\section*{Logarithmic Fermi-surface singularity in the Hartree--Fock electron gas}

\subsection*{1. Premises and conventions}

A three-dimensional, unpolarised electron gas has density $n=k_F^3/(3\pi^2)$. A rigid uniform positive background cancels the Hartree term. The interaction is the unscreened Coulomb repulsion, with $e^2\equiv q_e^2/(4\pi\varepsilon_0)$ and $q_e$ the elementary charge. The state is the homogeneous, isotropic, self-consistent Hartree--Fock state at temperature $T$ and fixed $n$:
\begin{equation}
\varepsilon_k=\frac{\hbar^2k^2}{2m}+\Sigma_x(k,T),\qquad
f_k=\frac{1}{e^{(\varepsilon_k-\mu)/k_BT}+1},
\label{hf}
\end{equation}
\begin{equation}
\Sigma_x(k,T)=-\int\!\frac{d^3k'}{(2\pi)^3}\,\frac{4\pi e^2}{|\mathbf k-\mathbf k'|^2}\,f_{k'} .
\label{fock}
\end{equation}
The exchange integral runs over electrons of the same spin. The free-electron scales are
\begin{equation}
v_0=\frac{\hbar k_F}{m},\qquad E_F=k_BT_F=\frac{\hbar^2k_F^2}{2m}=\frac{\hbar v_0k_F}{2},\qquad
\lambda=\frac{e^2}{\pi\hbar v_0}.
\label{scales}
\end{equation}
With $a_0=\hbar^2/(me^2)$ and $n^{-1}=4\pi r_s^3a_0^3/3$, one has $k_Fa_0=(9\pi/4)^{1/3}/r_s$, hence
\begin{equation}
\lambda=\frac{1}{\pi k_Fa_0}=\frac1\pi\left(\frac{4}{9\pi}\right)^{1/3}r_s .
\label{lambda}
\end{equation}
The symbol $\simeq$ between two quantities means that their ratio tends to 1 in the stated limit at fixed $r_s$.

\subsection*{2. Exchange energy of a sharp Fermi sphere}

Let $\Sigma_0(k;p)$ be (\ref{fock}) for a filled sphere of radius $p$. The angular integral is
\begin{equation}
\int_{-1}^{1}\frac{dz}{k^2+k'^2-2kk'z}=\frac{1}{kk'}\ln\left|\frac{k+k'}{k-k'}\right| ,
\end{equation}
so that
\begin{equation}
\Sigma_0(k;p)=-\frac{e^2}{\pi k}\int_0^p dk'\,k'\ln\left|\frac{k+k'}{k-k'}\right| .
\end{equation}
The integral equals $kp+\frac12(p^2-k^2)\ln|(p+k)/(p-k)|$: this expression vanishes at $p=0$, and its $p$-derivative is the integrand at $k'=p$. Therefore
\begin{equation}
\Sigma_0(k;p)=-\frac{e^2}{\pi}\left[p+\frac{p^2-k^2}{2k}\ln\left|\frac{p+k}{p-k}\right|\right].
\label{sigma0}
\end{equation}
Differentiating both factors of the last term gives
\begin{equation}
\frac{\partial\Sigma_0}{\partial k}=\frac{e^2}{\pi}\,G\!\left(\frac kp\right),\qquad
G(y)=\frac{1+y^2}{2y^2}\ln\left|\frac{1+y}{1-y}\right|-\frac1y .
\label{G}
\end{equation}

\textbf{Sign.} For $0<y<1$ the logarithm exceeds $2y$, so $G>y$. For $y>1$ it exceeds $2/y$, so $G>1/y^3$. Hence $G>0$.

\textbf{Singularity.} For $y\to1$ the prefactor of the logarithm tends to 1, with a correction linear in $y-1$. Setting $p=k_F$,
\begin{equation}
\frac{d\Sigma_x}{dk}=\frac{e^2}{\pi}\left[\ln\frac{2k_F}{|k-k_F|}-1\right]+\hbox{terms vanishing as }k\to k_F .
\label{slope}
\end{equation}

\subsection*{3. Velocity, mass and density of states at $T=0$}

Put $\delta=k-k_F$. Adding the kinetic slope $\hbar v_0$ to (\ref{slope}), and defining $m^*=\hbar k_F/v$,
\begin{equation}
\frac{v}{v_0}=\frac{m}{m^*}\simeq1+\lambda\left[\ln\frac{2k_F}{|\delta|}-1\right]\to\infty\qquad(\delta\to0).
\label{v}
\end{equation}
The density of states for both spins is $g=k^2/(\pi^2\,d\varepsilon/dk)$, so near $k_F$ it obeys $g/g_0\simeq v_0/v$, where $g_0=mk_F/(\pi^2\hbar^2)$.

To express it through the energy $\omega=\varepsilon-\mu$, integrate the slope from $\delta=0$. Since $\int_0^{\delta}[\ln(2k_F/t)-1]\,dt=\delta\ln(2k_F/\delta)$ for $\delta>0$, and likewise with reversed sign for $\delta<0$,
\begin{equation}
|\omega|\simeq\hbar v_0|\delta|\left[1+\lambda\ln\frac{2k_F}{|\delta|}\right].
\end{equation}
Thus $\ln(E_F/|\omega|)$ differs from $\ln(2k_F/|\delta|)$ by a constant and by the logarithm of the bracket. Both differences, divided by $\ln(2k_F/|\delta|)$, tend to zero. Consequently
\begin{equation}
\frac{g(\omega)}{g_0}\simeq\frac{1}{1+\lambda\ln(E_F/|\omega|)}\to0\qquad(\omega\to0).
\label{dos}
\end{equation}

\subsection*{4. Thermal rounding of the singularity}

A decreasing occupation is a superposition of sharp spheres, $f_{k'}=\int_{k'}^\infty dp\,(-f'_p)$, with $f'_p=df_p/dp$. Equation (\ref{fock}) is linear in $f$, so
\begin{equation}
\Sigma_x(k,T)=\int_0^\infty\!dp\,(-f'_p)\,\Sigma_0(k;p),\qquad
\frac{d\Sigma_x}{dk}=\frac{e^2}{\pi}\int_0^\infty\!dp\,(-f'_p)\,G\!\left(\frac kp\right).
\label{super}
\end{equation}
The logarithm in $G$ is integrable. Because $G>0$, the slope $d\varepsilon/dk$ exceeds $\hbar^2k/m$. The energy therefore increases with $k$, consistently with decreasing $f$, and the weight $-f'_p$ concentrates at the Fermi surface as $T\to0$.

Construct the low-temperature solution by taking a linear dispersion in this thermal shell:
\begin{equation}
\varepsilon_k-\mu=\hbar v_T(k-k_F),\qquad q_T=\frac{k_BT}{\hbar v_T},\qquad u=\frac{v_T}{v_0}>1 .
\end{equation}
In the variable $x=(k-k_F)/q_T$ the weight is $w(x)=1/[4\cosh^2(x/2)]$. Fixed density requires $\int dp\,(-f'_p)p^3=k_F^3$. As $w$ is even with second moment $\pi^2/3$, this displaces the shell centre by an amount of order $q_T^2/k_F$, which vanishes relative to $q_T$.

Inserting the singular form of $G$ into (\ref{super}) gives, for $q_T/k_F\to0$,
\begin{equation}
\frac{d\Sigma_x}{dk}=\frac{e^2}{\pi}\left[\ln\frac{2k_F}{q_T}-1-A(x)\right],\qquad
A(x)=\int_{-\infty}^{\infty}\!dy\,w(y)\ln|x-y| .
\label{round}
\end{equation}
The function $A(x)$ is independent of $T$ and grows as $\ln|x|$, while $w$ decays exponentially. The slope varies across the shell by the fraction $\lambda[A(x)-A(0)]/u$, which vanishes as $u\to\infty$. The linear dispersion thus reproduces itself at leading order.

At the centre, $\int w|y|^s\,dy=2\Gamma(1+s)\eta(s)$, where $\eta$ is the Dirichlet eta function with $\eta(0)=\frac12$ and $\eta'(0)=\frac12\ln(\pi/2)$. The $s$-derivative at $s=0$ is $A(0)=\ln(\pi/2)-\gamma$, with $\gamma$ Euler's constant. Using $k_F/q_T=2uT_F/T$,
\begin{equation}
u=1+\lambda\left[\ln\frac{T_F}{T}+\ln u+c\right],\qquad c=\ln\frac8\pi+\gamma-1 .
\label{u}
\end{equation}
As $T\to0$ the solution with $u>1$ grows without bound. Since $(\ln u)/u\to0$, it satisfies $u\simeq1+\lambda\ln(T_F/T)$.

\subsection*{5. Specific heat}

The Hartree--Fock energy is $E=\sum(\hbar^2k^2/2m)f+\frac12\sum\Sigma_xf$, summed over states. Since $\Sigma_x$ is linear in $f$ with a symmetric kernel, $dE=\sum\varepsilon_k\,df_k$. The entropy
\begin{equation}
S=-k_B\sum\left[f\ln f+(1-f)\ln(1-f)\right]
\end{equation}
gives $T\,dS=\sum(\varepsilon_k-\mu)\,df_k$. At fixed particle number $\sum df_k=0$, so $dE=T\,dS$, and the heat capacity per volume is $C=(T/V)\,dS/dT$.

In the linear shell the entropy integrand is a function $s(x)$ with $s'(x)=-x\,w(x)$. Integration by parts yields $\int s\,dx=\int x^2w\,dx=\pi^2/3$. Hence
\begin{equation}
\frac SV=k_B\frac{k_F^2}{\pi^2}\,q_T\,\frac{\pi^2}{3}=\frac{k_B^2k_F^2}{3\hbar v_0}\,\frac Tu .
\label{entropy}
\end{equation}
For $\lambda=0$ one has $u=1$ and
\begin{equation}
C_0=\frac{k_B^2k_F^2T}{3\hbar v_0}=\frac{\pi^2}{2}\,nk_B\frac{T}{T_F}.
\label{C0}
\end{equation}
For $\lambda>0$, differentiating (\ref{u}) gives $d\ln u/d\ln T=-\lambda/(u-\lambda)$. The linear shell therefore has
\begin{equation}
\frac{C}{C_0}=\frac1u\left(1+\frac{\lambda}{u-\lambda}\right)=\frac{1}{u-\lambda}.
\label{Clin}
\end{equation}
The slope variation found after (\ref{round}) changes the entropy by a fraction of order $\lambda/u$. This fraction depends on $T$ through $u$, so its logarithmic derivative also vanishes as $T\to0$. With (\ref{lambda}), its coefficient rounded to three figures, the leading result is
\begin{equation}
\frac{C}{C_0}\simeq\frac{1}{1+\lambda\ln(T_F/T)}
=\frac{1}{1+0.166\,r_s\ln(T_F/T)}\qquad(T\to0).
\label{result}
\end{equation}
Since $C_0\propto T$, the specific heat follows $C\propto T/\ln(T_F/T)$ in this limit.

\subsection*{6. Numerical illustration: a model metal line at 2 K}

Treat the conduction electrons of a model metal line as the bulk electron gas above, with free-electron mass and an assumed $r_s=$ 2. The density is 2.01 × 10²⁹ m$^{-3}$ and $E_F$ is 12.5 eV. At 2 K,
\begin{equation}
\ln\frac{T_F}{T}=11.19,\qquad \lambda=0.332,\qquad
\frac{C}{C_0}\approx0.212.
\end{equation}
The free-electron value (\ref{C0}) is 189 J\,m$^{-3}$\,K$^{-1}$. The leading-logarithmic Hartree--Fock formula lowers it to 40.0 J\,m$^{-3}$\,K$^{-1}$.

Retaining the constant and $\ln u$ in (\ref{u}) gives $u=$ 5.45, and (\ref{Clin}) then gives $C/C_0=$ 0.196. The leading-logarithmic ratio lies above this linear-shell value by 8.5 percent.

Temperature $T$ is varied in the figure at fixed $r_s=$ 2, with $C/C_0$ shown both from the leading-logarithmic formula (\ref{result}) and from the linear shell, (\ref{u}) with (\ref{Clin}). Both ratios fall on cooling, but by less and less per decade of $T$. The leading-logarithmic curve stays above the linear-shell curve throughout the plotted range.

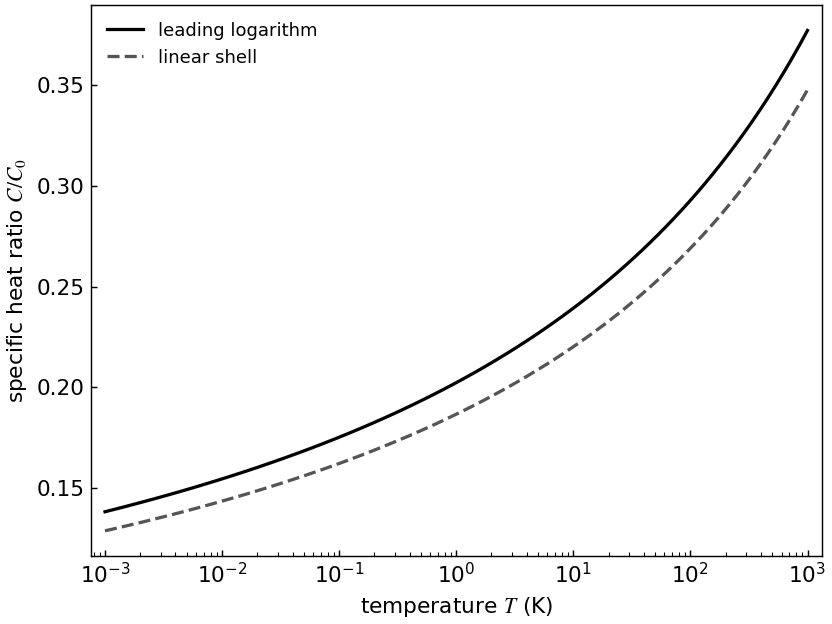

